\section*{Question}

A planar InP(001) surface is in equilibrium with bulk InP and with a phosphorus vapour of molecules P$_n$ at temperature $T$ and partial pressure $p$. It can take two reconstructions, a P-rich phase $a$ and a P-poor phase $b$. The two coexist along a line $p(T)$.

\begin{enumerate}
\item[(a)] Derive the slope of this line from the thermodynamic potentials of the surface.
\item[(b)] Derive it again from partition functions.
\item[(c)] State what each route assumes.
\item[(d)] Evaluate the slope under P$_2$ for a model surface, and find what two points on the line reveal about the conversion enthalpy.
\end{enumerate}

\section*{Conventions and result}

$k$ is Boltzmann's constant, and $\ln p$ means the logarithm of $p$ divided by a fixed unit of pressure. Phases $a$ and $b$ are compared on equal areas. For phase $\varphi=a,b$, a region that contains the surface and reaches into the bulk holds $I_\varphi$ indium atoms and $Y_\varphi$ phosphorus atoms. Define
\begin{equation}
j=I_a-I_b,\qquad x=(Y_a-I_a)-(Y_b-I_b)>0 .
\end{equation}
The conversion that conserves both elements is
\begin{equation}
a\;\longrightarrow\; b+j\,\mathrm{InP(bulk)}+\frac{x}{n}\,\mathrm{P}_n\mathrm{(vapour)} .
\end{equation}
Indium balances because $I_a=I_b+j$. Phosphorus balances because $Y_a=Y_b+j+x$. A negative $j$ means that bulk InP is consumed.

Let $\Delta H$ be the enthalpy change of this conversion. The enthalpy per phosphorus atom released to the vapour is
\begin{equation}
q=\frac{\Delta H}{x}.
\end{equation}
The divisor is $x$, not the difference $Y_a-Y_b=x+j$, since $j$ of those atoms pass into bulk InP. The result to be proved is
\begin{equation}
\boxed{\;\frac{d\ln p}{d(1/T)}=-\frac{nq}{k}\;}
\end{equation}

\section*{Answer (a): surface potentials}

\textbf{Step 1. Condition of coexistence.} The surface exchanges heat and both elements with its surroundings at fixed area. Its equilibrium state therefore minimises
\begin{equation}
\Omega_\varphi=F_\varphi-\mu_{\mathrm{In}}I_\varphi-\mu_{\mathrm P}Y_\varphi ,
\end{equation}
where $F_\varphi$ is the Helmholtz energy of the region and the $\mu$ are chemical potentials per atom. The pressure-volume terms of condensed matter are set to zero, so that $F$ also serves as its Gibbs energy and its energy $U$ as its enthalpy.

If a fraction $f$ of the area is in phase $b$ and the domains are large enough for their borders to drop out per unit area, the potential is $(1-f)\Omega_a+f\Omega_b$. This is linear in $f$. It is smallest at $f=0$ or at $f=1$ unless
\begin{equation}
\Omega_a=\Omega_b ,
\end{equation}
which is the boundary.

\textbf{Step 2. Constraint from the bulk.} Equilibrium with stoichiometric InP requires
\begin{equation}
\mu_{\mathrm{In}}+\mu_{\mathrm P}=g(T),\qquad dg=-s_c\,dT ,
\end{equation}
with $g$ and $s_c$ the Gibbs energy and entropy per InP formula unit. One chemical potential is thereby removed:
\begin{equation}
\Omega_\varphi=F_\varphi-g\,I_\varphi-\mu_{\mathrm P}(Y_\varphi-I_\varphi).
\end{equation}
Moving the lower edge of the region by one formula unit adds $g$ to $F_\varphi$ and $1$ to both $I_\varphi$ and $Y_\varphi$. This leaves $\Omega_\varphi$ unchanged, so the depth of the region has no effect.

\textbf{Step 3. Differential of each potential.} At fixed area
\begin{equation}
dF_\varphi=-S_\varphi dT+\mu_{\mathrm{In}}dI_\varphi+\mu_{\mathrm P}dY_\varphi .
\end{equation}
Insertion into the differential of $\Omega_\varphi$ cancels the terms in $dI_\varphi$ and $dY_\varphi$:
\begin{equation}
d\Omega_\varphi=-S_\varphi dT-I_\varphi d\mu_{\mathrm{In}}-Y_\varphi d\mu_{\mathrm P}.
\end{equation}
With $d\mu_{\mathrm{In}}=-s_c\,dT-d\mu_{\mathrm P}$ this becomes
\begin{equation}
d\Omega_\varphi=-(S_\varphi-I_\varphi s_c)\,dT-(Y_\varphi-I_\varphi)\,d\mu_{\mathrm P}.
\end{equation}

\textbf{Step 4. Movement along the boundary.} The two potentials stay equal along the line, so $d\Omega_a=d\Omega_b$. Collecting terms gives
\begin{equation}
x\,\frac{d\mu_{\mathrm P}}{dT}=S_b-S_a+j\,s_c .
\end{equation}

\textbf{Step 5. The vapour.} Equilibrium with P$_n$ means $n\mu_{\mathrm P}=\mu_g$, where $\mu_g$ is the chemical potential per molecule. An ideal vapour has volume $kT/p$ per molecule, hence
\begin{equation}
n\,d\mu_{\mathrm P}=-s_g\,dT+kT\,d\ln p ,
\end{equation}
with $s_g$ the entropy per molecule at $T$ and $p$. Combination with Step 4 yields
\begin{equation}
kT\,\frac{d\ln p}{dT}=\frac{n}{x}\left(S_b-S_a+j\,s_c+\frac{x}{n}s_g\right)=\frac{n}{x}\,\Delta S .
\end{equation}
The bracket is the entropy change $\Delta S$ of the conversion.

\textbf{Step 6. From entropy to enthalpy.} The Gibbs energy change of the conversion is
\begin{equation}
\Delta G=F_b-F_a+j\,g+x\,\mu_{\mathrm P}=\Omega_b-\Omega_a=0
\end{equation}
on the boundary. Therefore $T\Delta S=\Delta H=xq$, and
\begin{equation}
\frac{d\ln p}{dT}=\frac{nq}{kT^2}.
\end{equation}
Since $d(1/T)=-dT/T^2$, the boxed slope follows.

\section*{Answer (b): partition functions}

This route uses neither entropies nor chemical potentials. It compares the statistical weights of the two reconstructions and differentiates the condition of equal weight.

\textbf{Step 1. Counting units.} Let $\theta=1/(kT)$. Divide the surface into equal patches, chosen so that the conversion of one patch releases a whole number $r=x/n$ of molecules and $j$ formula units of InP. Here $x$ and $\Delta H$ refer to one patch. All energies have a common zero. Let $Z_a(\theta)$ and $Z_b(\theta)$ be the partition functions per patch, and let $z_c(\theta)$ be that of the bulk per formula unit. One vapour molecule in volume $V$ has the partition function $V\zeta(\theta)$.

\textbf{Step 2. Weight of a conversion.} A dilute vapour of $M$ molecules has the partition function
\begin{equation}
Q_M=\frac{(V\zeta)^M}{M!}.
\end{equation}
Converting one patch from $a$ to $b$ multiplies the weight of the closed total system by
\begin{equation}
W=\frac{Z_b}{Z_a}\,z_c^{\,j}\,\frac{(V\zeta)^r M!}{(M+r)!}.
\end{equation}
For a vapour reservoir, $M\to\infty$ at fixed $M/V$ and fixed $r$, and
\begin{equation}
\frac{M^r M!}{(M+r)!}\longrightarrow 1 ,\qquad
W\longrightarrow\frac{Z_b}{Z_a}\,z_c^{\,j}\left(\frac{V\zeta}{M}\right)^r .
\end{equation}
The pressure follows from the same partition function:
\begin{equation}
p=\frac1\theta\frac{\partial\ln Q_M}{\partial V}=\frac{M}{\theta V}.
\end{equation}
Thus $V/M=1/(\theta p)$ and
\begin{equation}
W=\frac{Z_b}{Z_a}\,z_c^{\,j}\left(\frac{\zeta}{\theta p}\right)^r .
\end{equation}

\textbf{Step 3. Condition of coexistence.} Let the surface consist of large domains whose borders do not contribute to the logarithm of the weight per patch. With $\ell_b$ patches converted, the weight is proportional to $W^{\ell_b}$. For $W>1$ it is largest when all patches are in phase $b$, and for $W<1$ when all are in phase $a$. The boundary is $W=1$, or
\begin{equation}
\ln p=\ln\frac{\zeta}{\theta}+\frac1r\left(\ln Z_b-\ln Z_a+j\ln z_c\right).
\end{equation}
This gives the position of the line as well as its slope.

\textbf{Step 4. Differentiation.} For energy levels that do not depend on temperature, each mean energy is minus the derivative of the logarithm of its partition function:
\begin{equation}
U_\varphi=-\frac{d\ln Z_\varphi}{d\theta},\qquad
u_c=-\frac{d\ln z_c}{d\theta},\qquad
u_g=-\frac{d\ln\zeta}{d\theta}.
\end{equation}
The volume $V$ is held fixed in the last of these. Hence
\begin{equation}
\frac{d\ln p}{d\theta}=-u_g-\frac1\theta-\frac1r\left(U_b-U_a+j\,u_c\right).
\end{equation}
The term $1/\theta=kT$ is the product of pressure and volume per vapour molecule, so $u_g+1/\theta=h_g$ is the molecular enthalpy. This leaves
\begin{equation}
\frac{d\ln p}{d\theta}=-\frac1r\left(U_b-U_a+j\,u_c+r\,h_g\right)=-\frac{\Delta H}{r}.
\end{equation}

\textbf{Step 5. Enthalpy per released atom.} With $\Delta H=xq$ and $r=x/n$, the right side is $-nq$. Since $d\theta=d(1/T)/k$,
\begin{equation}
\frac{d\ln p}{d(1/T)}=\frac1k\,\frac{d\ln p}{d\theta}=-\frac{nq}{k},
\end{equation}
in agreement with (a).

\section*{Answer (c): what each route assumes}

\textbf{Premises of both routes.}
\begin{itemize}
\item Surface, bulk and vapour share one temperature and are in mutual equilibrium. The pressure $p$ is the equilibrium partial pressure of P$_n$.
\item The vapour is ideal.
\item The bulk is stoichiometric InP, and its state is the same beneath both reconstructions.
\item Pressure-volume terms of the crystal and of the surface region are set to zero.
\item The domains are so large that border contributions vanish per unit area, and both phases are compared on equal areas.
\end{itemize}

\textbf{Further premises of route (a).} Each surface phase has a differentiable potential near the boundary. Its composition may change along the line: the terms in $dI_\varphi$ and $dY_\varphi$ cancelled in Step 3. In that case $x$, $j$ and $\Delta H$ are the values at the boundary point considered. No microscopic model enters.

\textbf{Further premises of route (b).} Each patch has a fixed composition, and the partition functions of large domains factor into patches. The energy levels do not depend on temperature. The vapour obeys the dilute counting with $M!$ and is a reservoir much larger than the amount that the surface can release. In return, the route supplies the pressure itself once the levels are given.

Neither derivation requires $q$ to be constant. The boxed equation gives the local slope. If $q$ is constant between $T_1$ and $T_2$, integration gives
\begin{equation}
\ln\frac{p_2}{p_1}=-\frac{nq}{k}\left(\frac1{T_2}-\frac1{T_1}\right).
\end{equation}

\section*{Answer (d): a boundary under P$_2$}

\textbf{Model.} Let one patch convert according to
\begin{equation}
a\longrightarrow b+\mathrm{InP}+\mathrm{P}_2 ,
\end{equation}
so that $n=2$, $j=1$, $x=2$ and $r=1$. This stoichiometry is assumed. Phase $a$ has one In and three P atoms more than $b$, hence twelve more vibrational modes. The remaining modes are taken to be the same in both phases and cancel.

The twelve modes have an assumed wavenumber of 250 cm$^{-1}$. For the bulk formula unit, two optical modes are given the compiled TO wavenumber of 307 cm$^{-1}$ and one the compiled LO wavenumber of 343.6 cm$^{-1}$ (Ioffe Institute, temperature not stated). Its three acoustic modes have an assumed wavenumber of 100 cm$^{-1}$. All modes are harmonic and independent of temperature.

The molecule has mass $m$, twice the atomic mass of 30.974 amu. It is modelled as a classical rigid rotor with symmetry number 2 and an assumed rotational constant of 0.3 cm$^{-1}$. Its vibration has an assumed wavenumber of 800 cm$^{-1}$, and its electronic ground state is assumed to be nondegenerate. The conversion raises the potential energy, measured between minima, by an assumed $E_0$ of 2.5 eV per patch. Nuclear-spin factors are the same for each atom before and after conversion and cancel.

\textbf{Formulas.} Write $\varepsilon_i=hcw_i$ for a mode of wavenumber $w_i$, with $h$ Planck's constant and $c$ the speed of light. Including the zero-point energy,
\begin{equation}
\ln z_i=-\frac{\theta\varepsilon_i}{2}-\ln\left(1-e^{-\theta\varepsilon_i}\right),\qquad
u_i=\frac{\varepsilon_i}{2}+\frac{\varepsilon_i}{e^{\theta\varepsilon_i}-1}.
\end{equation}
With $\varepsilon_B=hcB$ for the rotational constant $B$, and index $G$ for the molecular vibration,
\begin{equation}
\zeta=\left(\frac{2\pi m}{\theta h^2}\right)^{3/2}\frac{z_G}{2\theta\varepsilon_B}.
\end{equation}
Let $S$ denote the surface modes and $A$ the acoustic modes. The condition $W=1$ gives
\begin{equation}
\ln p=\ln\frac{\zeta}{\theta}-\theta E_0+2\ln z_{TO}+\ln z_{LO}+3\ln z_A-12\ln z_S .
\end{equation}
The enthalpy of the same conversion is
\begin{equation}
2q=E_0+\frac{7}{2\theta}+u_G+2u_{TO}+u_{LO}+3u_A-12u_S .
\end{equation}
The coefficient $7/2$ consists of $3/2$ from translation, $1$ from rotation and $1$ from the pressure-volume term.

\textbf{Values of the model.}

\begin{center}
\begin{tabular}{lll}
$T$ (K) & $p$ (Pa) & $q$ (eV per released P atom)\\
\hline
680 & 3.34 × 10⁻⁴ & 1.208\\
700 & 0.00108 & 1.207\\
720 & 0.00329 & 1.206
\end{tabular}
\end{center}

At 700 K the slope $-2q/k$ is −2.801 × 10⁴ K. The enthalpy is positive, so the boundary pressure rises with temperature. At fixed temperature, $W$ falls as $p$ rises. The P-rich phase $a$ therefore lies on the high-pressure side of the line.

\textbf{Enthalpy from two points.} Integration of the boxed equation without assuming constant $q$ gives
\begin{equation}
\bar q=-\frac{k}{n}\,\frac{\ln(p_2/p_1)}{1/T_2-1/T_1}
=\frac{1}{1/T_2-1/T_1}\int_{1/T_1}^{1/T_2}q\,d(1/T).
\end{equation}
Two boundary points thus determine the mean of $q$ over $1/T$. The outer rows of the table give $\bar q$ as 1.207 eV per released P atom. The enthalpy per released P$_2$ molecule is $2\bar q$, or 2.414 eV.

\textbf{Check of the divisor.} Phase $a$ loses three P atoms per patch, but one of them enters bulk InP. Division of $\Delta H$ by three would give $2q/3$ in place of $q$, and the formula would then return two thirds of the slope. Division by the two atoms that reach the vapour restores
\begin{equation}
\frac{d\ln p}{d(1/T)}=-\frac{2}{k}\,\frac{\Delta H}{2}=-\frac{\Delta H}{k},
\end{equation}
as required for a conversion that releases one P$_2$ molecule.

The model boundary is nearly straight when $p$ is drawn on a logarithmic scale against $1/T$. It is plotted for $E_0$ = 2.5 eV per patch and the wavenumbers given above, together with a line through its point at 700 K whose constant slope follows from division of $\Delta H$ by three. That line is less steep and departs from the boundary on both sides of the common point.

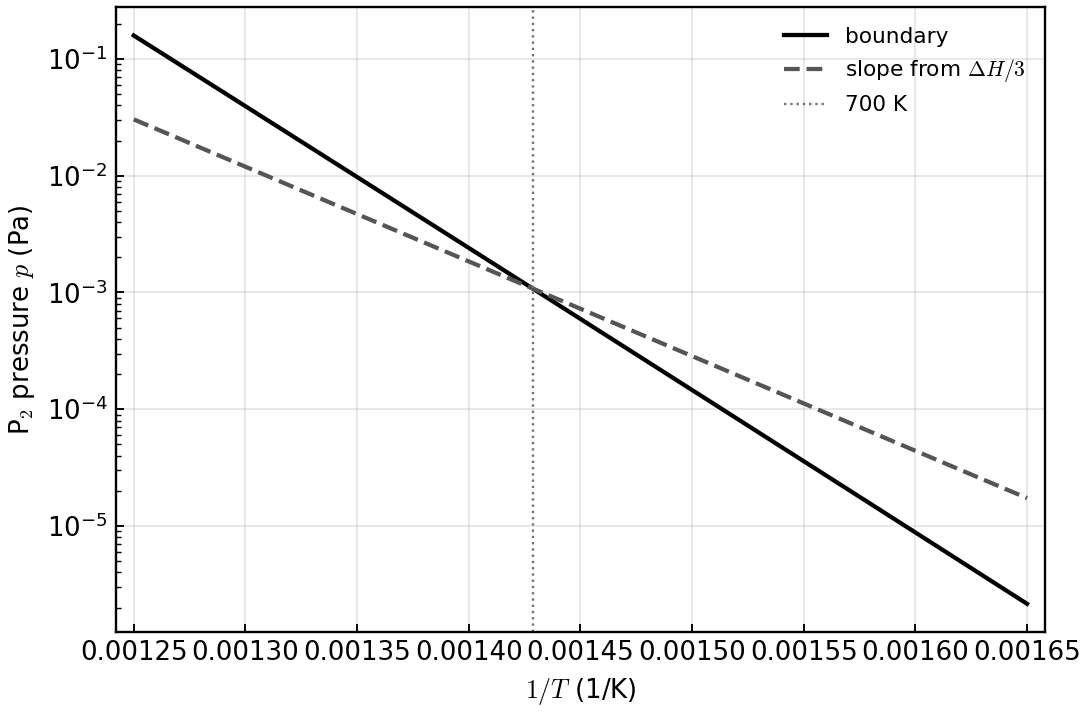

